# Large-Z correlation energy: the 1/3 slip

**Conventions.** Hartree atomic units; neutral, spin-unpolarised atoms with $N=Z$ electrons. The Thomas-Fermi (TF) length scale is $Z^{-1/3}$, so we write $x=Z^{1/3}r$. The density parameter $r_s$ is defined by $4\pi r_s^3 n/3=1$. For $r_s\to0$ the uniform gas has

$$\varepsilon_c=c_0\ln r_s-c_1,\qquad c_0=\frac{1-\ln2}{\pi^2}.$$

We insert this form under the energy integral and keep terms of order $Z\ln Z$ and $Z$.

## Wrong attempt

> **This derivation is wrong.** Since $r_s$ is a length, it scales like the TF length:
>
> $$r_s=Z^{-1/3}\rho(x).$$
>
> Hence $\ln r_s=-\tfrac13\ln Z+\ln\rho$. Summing over $Z$ electrons gives
>
> $$E_c=-\frac{c_0}{3}Z\ln Z+O(Z),$$
>
> with leading coefficient 0.01036.

## Symptom

Count the electrons. If $r_s\propto Z^{-1/3}$, then $n\propto r_s^{-3}\propto Z$. The volume scales as $Z^{-1}$, so $N\propto Z^0$: the electron number would not grow with $Z$, which contradicts $N=Z$.

## Faulty line

The faulty line is $r_s=Z^{-1/3}\rho(x)$. It confuses the size of the atom with the spacing of its electrons. Putting $Z$ electrons into a volume $\propto Z^{-1}$ requires $n\propto Z^2$, hence $r_s\propto Z^{-2/3}$.

## Mended derivation

The TF density is

$$n(r)=Z^2f(x),\qquad \int f\,d^3x=1,$$

so $r_s=Z^{-2/3}\rho(x)$ with $\rho=(3/4\pi f)^{1/3}$.

**LDA.** With $n\,d^3r=Zf\,d^3x$,

$$E_c^{\rm LDA}=Z\int f\left[c_0\ln\rho-\tfrac23c_0\ln Z-c_1\right]d^3x=-AZ\ln Z+B_c^{\rm LDA}Z,$$

$$A=\frac{2c_0}{3}=0.02073,\qquad B_c^{\rm LDA}=c_0\int f\ln\rho\,d^3x-c_1.$$

**PBE.** This functional adds to $\varepsilon_c$

$$H=c_0\ln\left[1+\frac{\beta}{c_0}t^2\,\frac{1+at^2}{1+at^2+a^2t^4}\right],\qquad a=\frac{\beta/c_0}{e^{-\varepsilon_c/c_0}-1},$$

with $\beta=0.066725$ and

$$t=\frac{|\nabla n|}{2k_sn},\qquad k_s=\sqrt{4k_F/\pi},\qquad k_F=(3\pi^2n)^{1/3}.$$

Both $|\nabla n|/n$ and $k_s$ scale as $Z^{1/3}$, so $t$ depends on $x$ alone. At fixed $x$, $r_s\to0$ makes $a\to0$. Therefore $A$ is unchanged, while

$$B_c^{\rm PBE}-B_c^{\rm LDA}=c_0\int f\ln\left(1+\frac{\beta t^2}{c_0}\right)d^3x>0.$$

## Size of the error: barium, LDA versus PBE

For $Z=56$ the slip changes the leading term of the LDA energy by

$$E_c^{\rm LDA,wrong}-E_c^{\rm LDA,right}=\frac{c_0}{3}Z\ln Z=2.34\ \text{hartree}.$$

This is 63.6 eV, and the leading LDA term has half its correct magnitude.

In PBE the slip also enters $H$. With $r_s\propto Z^{-1/3}$, $k_s\propto Z^{1/6}$ while $|\nabla n|/n\propto Z^{1/3}$, so $t^2\propto Z^{1/3}$. For $r_s\to0$, $a\propto r_s\propto Z^{-1/3}$, so $at^2$ depends on $x$ alone. Hence $H$ gains a term $\tfrac{c_0}{3}\ln Z$, which cancels the $-\tfrac{c_0}{3}\ln Z$ of the slipped LDA part. The slipped PBE energy has no $Z\ln Z$ term, and its leading term is shifted by $\tfrac{2c_0}{3}Z\ln Z$, twice the LDA shift. The slip thus puts a spurious $\tfrac{c_0}{3}Z\ln Z$ into the difference between PBE and LDA; with the correct scaling that difference is of order $Z$.

The slipped LDA curve lies midway between the correct curve, which LDA and PBE share, and the slipped PBE line at zero, and the gaps widen as $Z$ grows. Plotted is the $Z\ln Z$ term of the correlation energy alone, without the terms of order $Z$, for neutral atoms; the vertical line marks barium, $Z=56$.

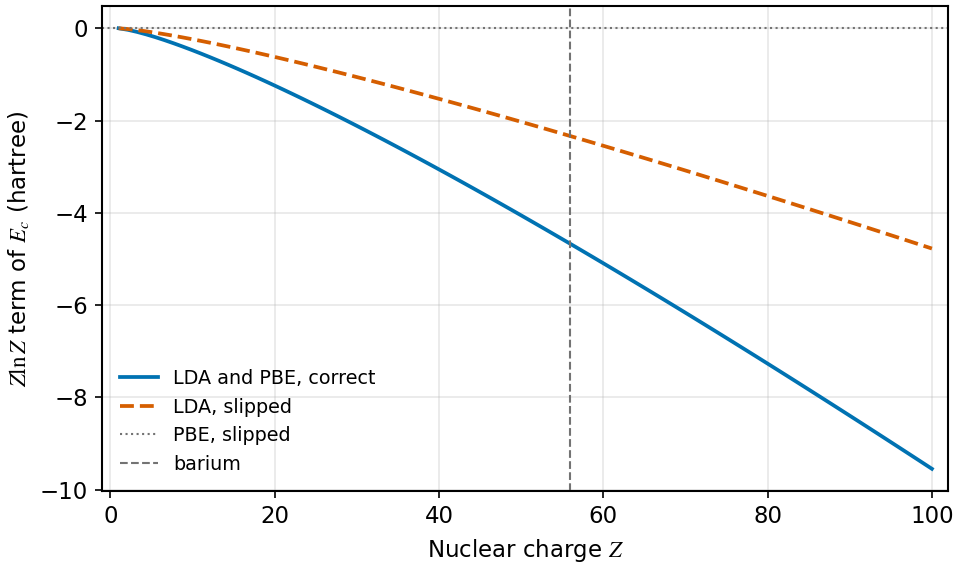

To put a number on that difference, take an assumed model profile,

$$f(x)=\frac{2\sqrt2}{3\pi^2}\,\frac{x^{-3/2}}{(1+qx)^3},\qquad q=\left(\tfrac29\right)^{1/3},$$

which is normalised to one. It gives $B_c^{\rm PBE}-B_c^{\rm LDA}=0.0440$. At barium's $Z$, the model's PBE correlation energy therefore lies 2.46 hartree above its LDA value, to order $Z$.